Pressure on a misfitting spherical particle

A spherical particle sits in a hole that is slightly too small for it. The problems below find the pressure between particle and matrix, the stress around the particle and the effect of a nearby free surface. The last problem applies the results to a model of a silica filler particle in an epoxy mold compound.

CONVENTIONS

• Both materials are homogeneous, isotropic and linearly elastic, and strains are small. The index i marks the particle (inclusion), the index m the matrix.
• E is Young's modulus and ν Poisson's ratio, with E > 0 and −1 < ν < 1/2. The bulk modulus is K = E/[3(1−2ν)] and the shear modulus is μ = E/[2(1+ν)]. Both are then positive.
• Tensile stress is positive. The contact pressure p is positive in compression, so σ_r = −p at the interface.
• The hole in the unstressed matrix has radius a. The unstressed particle has radius a(1+e), where e is the misfit strain. A positive e means a particle that is too large.
• The interface stays closed, and there are no body forces.
• r is the distance from the particle centre, and u(r) is the radial displacement. By symmetry there is no other displacement, and the two tangential stresses are equal; both are written σ_θ.

PROBLEM 1. Which displacements are possible?

Find every spherically symmetric displacement u(r) that satisfies equilibrium in one material, and the stresses that belong to it.

Solution

The strains are ε_r = du/dr and ε_θ = u/r. Their sum over three directions is the relative volume change

Δ = du/dr + 2u/r.

With λ = K − 2μ/3, Hooke's law reads

σ_r = λΔ + 2μ du/dr
σ_θ = λΔ + 2μ u/r.

Radial equilibrium of a small volume element requires

dσ_r/dr + 2(σ_r − σ_θ)/r = 0.

Insert the stresses. The terms with μ combine to

2μ [d²u/dr² + (2/r) du/dr − 2u/r²],

and the bracket is dΔ/dr. Equilibrium therefore becomes

(λ + 2μ) dΔ/dr = 0.

The factor λ + 2μ = K + 4μ/3 is positive, so Δ is a constant. Let A be one third of this constant. Since Δ = (1/r²) d(r²u)/dr, one integration gives r²u = Ar³ + B, and hence

u = A r + B/r².

The stresses follow from Hooke's law:

σ_r = 3KA − 4μB/r³
σ_θ = 3KA + 2μB/r³.

The A term is a uniform expansion with equal stress in all directions. The B term changes shape without changing volume. Each region now needs two constants, which the boundary conditions supply.

PROBLEM 2. How much does the particle shrink?

A free particle is loaded by a pressure p over its whole surface. Find its stress and its relative change of radius.

Solution

The displacement must stay finite at r = 0, so B = 0. The stress is then 3K_i A in every direction and at every point. The surface condition σ_r = −p gives A = −p/(3K_i).

The particle is thus under uniform pressure p, and its radius changes by the relative amount

u/r = −S_i p, with S_i = 1/(3K_i) = (1−2ν_i)/E_i.

S_i is the compliance of the particle: the relative loss of radius per unit pressure.

PROBLEM 3. How much does the hole grow?

The same pressure p acts on the wall of a spherical hole of radius a in an infinite matrix. The stress vanishes far away. Find the stress field and the relative growth of the hole. Check the field by a force balance.

Solution

As r → ∞ the stress tends to 3K_m A, so A = 0. At the wall, −4μ_m B/a³ = −p, which gives B = pa³/(4μ_m). The stresses are

σ_r = −p (a/r)³
σ_θ = +(p/2) (a/r)³.

The displacement is u = pa³/(4μ_m r²). At the wall,

u(a)/a = S_m p, with S_m = 1/(4μ_m) = (1+ν_m)/(2E_m).

The sum σ_r + 2σ_θ is zero everywhere in the matrix. The matrix therefore changes shape but not volume, and its bulk modulus does not enter S_m.

Force balance: cut particle and matrix by a plane through the centre. The particle pushes the two halves apart with the force πa²p. The matrix holds them together through the hoop tension on the cut:

∫ from a to ∞ of (p/2)(a/r)³ 2πr dr = πpa³ · (1/a) = πa²p.

The two forces cancel. This fixes the factor 1/2 in σ_θ independently of Hooke's law, once the decay as 1/r³ is known.

Two of the three principal stresses are equal, so the von Mises stress is the difference |σ_θ − σ_r| = (3/2)|p|(a/r)³. It is largest at the interface.

PROBLEM 4. What is the pressure?

Put the particle of free radius a(1+e) into the hole of free radius a. Find p.

Solution

After insertion, the particle surface and the hole wall have the same radius:

a(1+e)(1 − S_i p) = a(1 + S_m p).

The strains e, S_i p and S_m p are small. To first order the product e S_i p drops out, which leaves

e = S_i p + S_m p.

The misfit is shared: the particle shrinks by S_i p and the hole grows by S_m p. Solving for the pressure gives the central result,

p = e / [ (1−2ν_i)/E_i + (1+ν_m)/(2E_m) ].

Three consequences can be read off.

• The radius a does not appear. Particles of different size with the same misfit strain carry the same pressure. The size sets the distance over which the matrix stress decays.
• The sign of p is the sign of e. For a particle that is too small, e < 0, and the interface is under radial tension. The closed interface assumed here must then be a bonded one.
• For a rigid particle S_i → 0 and p → 4μ_m e. For a rigid matrix S_m → 0 and p → 3K_i e. With both compliances positive, the magnitude of p lies below both limits.

PROBLEM 5. Which side controls the pressure, and where is the energy?

Define the matrix share φ = S_m/(S_i + S_m). Show that φ is (a) the part of the misfit taken up by the matrix, (b) the part of the elastic energy stored in the matrix, and (c) the relative change of p per relative change of E_m, at fixed e and fixed Poisson's ratios.

Solution

(a) The hole grows by S_m p, and e = (S_i + S_m)p. The ratio of the two is φ.

(b) The energy density is (σ_r ε_r + 2σ_θ ε_θ)/2. In the particle all three stresses are −p and all three strains are −S_i p, so the density is (3/2)S_i p². With the particle volume V = 4πa³/3, its energy is

U_i = (3/2) S_i p² V.

In the matrix, the displacement of Problem 3 gives ε_r = −2S_m p(a/r)³ and ε_θ = S_m p(a/r)³. The density is

(1/2)[2S_m p² + S_m p²](a/r)⁶ = (3/2) S_m p² (a/r)⁶.

The integral of (a/r)⁶ over the matrix is 4πa⁶ ∫ r⁻⁴ dr from a to ∞, which equals 4πa³/3 = V. Hence

U_m = (3/2) S_m p² V.

The ratio U_m/(U_i + U_m) is φ. The total is

U = (3/2)(S_i + S_m) p² V = (3/2) p e V.

This is half the pressure times the misfit volume 4πa³e, as for a linear spring loaded from zero.

(c) S_m is proportional to 1/E_m. Differentiating p = e/(S_i + S_m) gives

(E_m/p) ∂p/∂E_m = S_m/(S_i + S_m) = φ.

In the same way, the relative sensitivity to E_i is 1 − φ. The more compliant side takes more of the misfit, stores more of the energy and has more influence on the pressure.

PROBLEM 6. What does a free surface change?

Replace the infinite matrix by a concentric shell with a traction-free outer surface at r = b. Let f = (a/b)³. Find the pressure p_b and the hoop stress at the interface. How large must b/a be for p_b to lie below the infinite-matrix value p by a chosen fraction δ?

Solution

Now A and B are both needed. The conditions σ_r(b) = 0 and σ_r(a) = −p_b give

B/a³ = p_b/[4μ_m(1−f)]
A = p_b f/[3K_m(1−f)].

With C_m = 1/(3K_m) = (1−2ν_m)/E_m, the relative growth of the hole is

u(a)/a = A + B/a³ = p_b (S_m + f C_m)/(1−f).

This replaces S_m p in the joining condition of Problem 4:

p_b = e / [ S_i + (S_m + f C_m)/(1−f) ].

For f → 0 the earlier result returns. As f grows, the numerator S_m + fC_m rises and 1 − f falls, so the shell becomes more compliant and the magnitude of p_b drops.

The hoop stress at the interface is 3K_m A + 2μ_m B/a³, or

σ_θ(a) = p_b (1+2f)/[2(1−f)].

Its ratio to p_b exceeds 1/2. To see its dependence on f at fixed misfit, insert p_b:

σ_θ(a) = (e/2)(1+2f)/[S_i + S_m + f(C_m − S_i)].

For e > 0 this rises with f if 2(S_i + S_m) > C_m − S_i. Since 2S_m = (1+ν_m)/E_m, the condition holds for every ν_m ≥ 0. A free surface then lowers the pressure on the particle but raises the hoop tension beside it.

For the distance, write the shell term as S_m + f(S_m + C_m)/(1−f) and define g = (S_m + C_m)/(S_i + S_m). Then

p_b/p = 1/[1 + g f/(1−f)].

Setting this equal to 1 − δ gives

f = δ/[δ + g(1−δ)], and b/a = f^(−1/3).

PROBLEM 7. A filler particle in mold compound

Model a silica filler particle in an epoxy mold compound as one sphere in unfilled resin. Particle and resin are free of stress at an assumed temperature of 400 K and are cooled to 300 K. The resin does not creep, and all material parameters are independent of temperature. The following parameters are assumed, so the results belong to this model and are not measured properties of a compound:

Particle: E_i = 70 GPa, ν_i = 0.2, linear thermal expansion coefficient α_i = 5 × 10⁻⁷ K⁻¹
Resin: E_m = 3 GPa, ν_m = 0.35, linear thermal expansion coefficient α_m = 6 × 10⁻⁵ K⁻¹

Find the misfit, the pressure on the particle and the stresses in the resin. Then find the effect of a free surface.

Solution

Step 1: misfit. Let T_s be the stress-free temperature and T the final one. If they were separate, the particle would shrink by the relative amount α_i(T_s − T) and the hole by α_m(T_s − T). To first order the misfit strain is the difference,

e = (α_m − α_i)(T_s − T) = 0.595 %.

It is positive because the resin contracts more than the particle. The resin squeezes the particle.

Step 2: compliances.

S_i = 0.00857 GPa⁻¹
S_m = 0.225 GPa⁻¹

Step 3: pressure.

p = e/(S_i + S_m) = 25.5 MPa.

The matrix share is φ = 0.963. More than nine tenths of the misfit, and of the elastic energy, is therefore in the resin. A rise of E_m by one percent raises p by 0.963 percent to first order, while the same relative rise of E_i raises it by 0.0367 percent. Treating the particle as rigid would give 26.4 MPa.

Step 4: stress in the resin. The formulas of Problem 3 give

r = a: σ_r = −25.5 MPa, σ_θ = 12.7 MPa
r = 2a: σ_r = −3.18 MPa, σ_θ = 1.59 MPa
r = 3a: σ_r = −0.943 MPa, σ_θ = 0.472 MPa

The interface is in radial compression, which presses the resin onto the particle. The largest tensile stress in the resin is the hoop stress at the interface. The von Mises stress there is 3p/2 = 38.2 MPa.

Step 5: free surface. Let the resin end at a concentric free surface with b = 2a, so that f = 1/8. Problem 6 gives

p_b = 21.2 MPa
σ_θ(a) = 15.2 MPa.

The pressure is lower than in the infinite resin and the hoop tension is higher, as derived. For the pressure to lie 1 % below the infinite-matrix value, the outer radius must be b = 5.18 a. With a larger concentric shell, the deviation is smaller.

The pressure p_b on the particle and the hoop tension σ_θ(a) beside it are compared with their infinite-resin values as b/a varies, at the fixed misfit of 0.595 % and with the assumed elastic constants. As the free surface comes closer, the pressure falls and the hoop tension rises. The two are equal at b = 1.59 a, and in a thinner shell the hoop tension is the larger one.

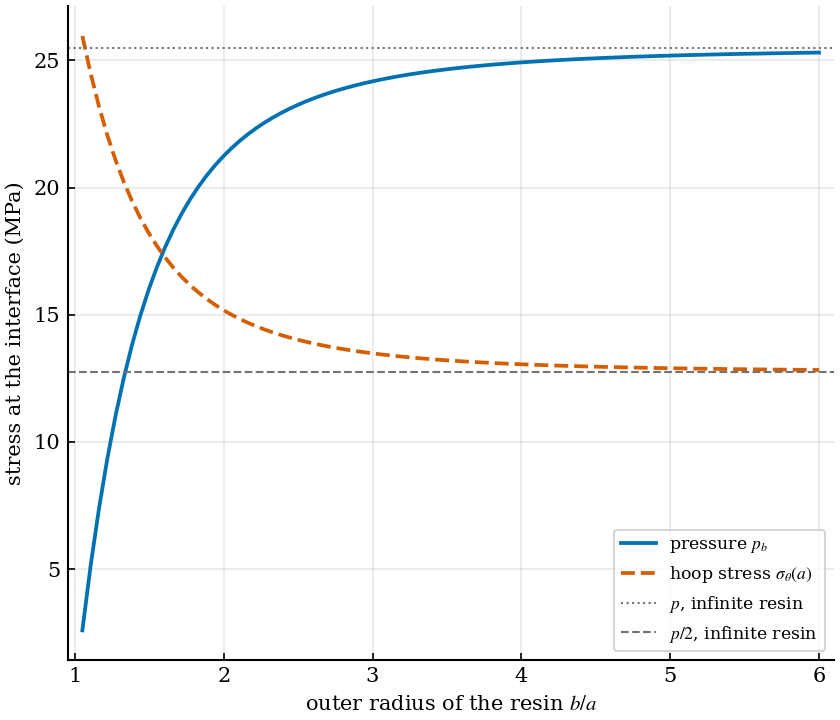

Result for the model: cooling puts the particle under a uniform pressure of 25.5 MPa and the adjoining resin under a hoop tension of half that value. Both numbers hold for a single particle in an infinite elastic resin with the assumed parameters.